# Set the arsenic plane for a 10 nm GaAs film

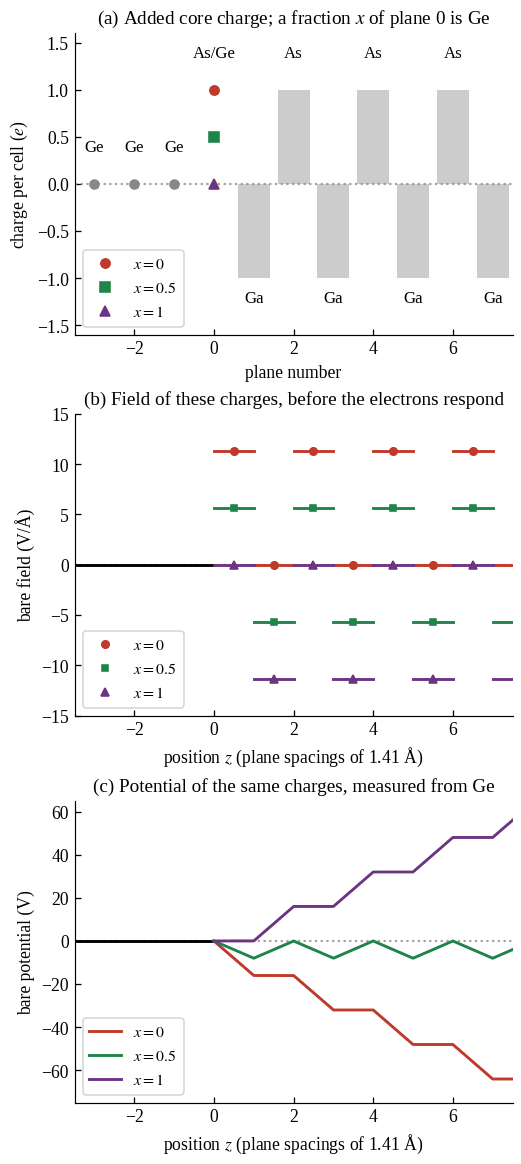

**Need.** A 10 nm GaAs(001) film on field-free Ge may carry a potential ramp of at most 0.5 V, below the rough 0.70 V equivalent of the Ge gap. You control one thing: the fraction $x$ of the first As plane that is replaced by Ge. Choose $x$ and its tolerance.

## From charge to composition

**Panel (a): the control.** Charges are counted relative to Ge cores. Beyond plane 0 the bars are fixed by the crystal; only the coloured marker can move.

**Panel (b): what it controls.** Each plane shifts the field in proportion to its charge. Follow one colour from gap to gap: the size of the jump is the same for all three compositions. Changing $x$ slides the whole alternation up or down. The macroscopic field is the mean of two neighbouring gaps, so choose the colour whose levels lie symmetrically about zero.

**Panel (c): the cost of missing.** Read the red curve at $z=1$ and $z=7$, and divide the drop by six spacings of 1.41 Å. The mean bare field is about 5.7 V/Å for a composition error of 0.5. It scales linearly, so an error of 0.01 gives 0.114 V/Å.

## The tolerance

Let the electrons respond linearly, with a relative permittivity of 14 on both sides and no mobile carriers. Across 100 Å, an error of 0.01 then produces

$$\frac{0.114\times100}{14}\approx0.81\ \text{V}.$$

The 0.5 V limit allows an error of 0.006.

**Choice:** $x=0.500\pm0.005$. The worst ramp is 0.41 V, leaving 0.09 V in hand.

Budget the band alignment separately. The green curve has no mean slope, but its mean lies below the Ge level by half the depth of its teeth. Divided by 14, that is a step of about 0.3 V. It is only the counting charges' share of the band offset, and it stays the same however thick the film grows.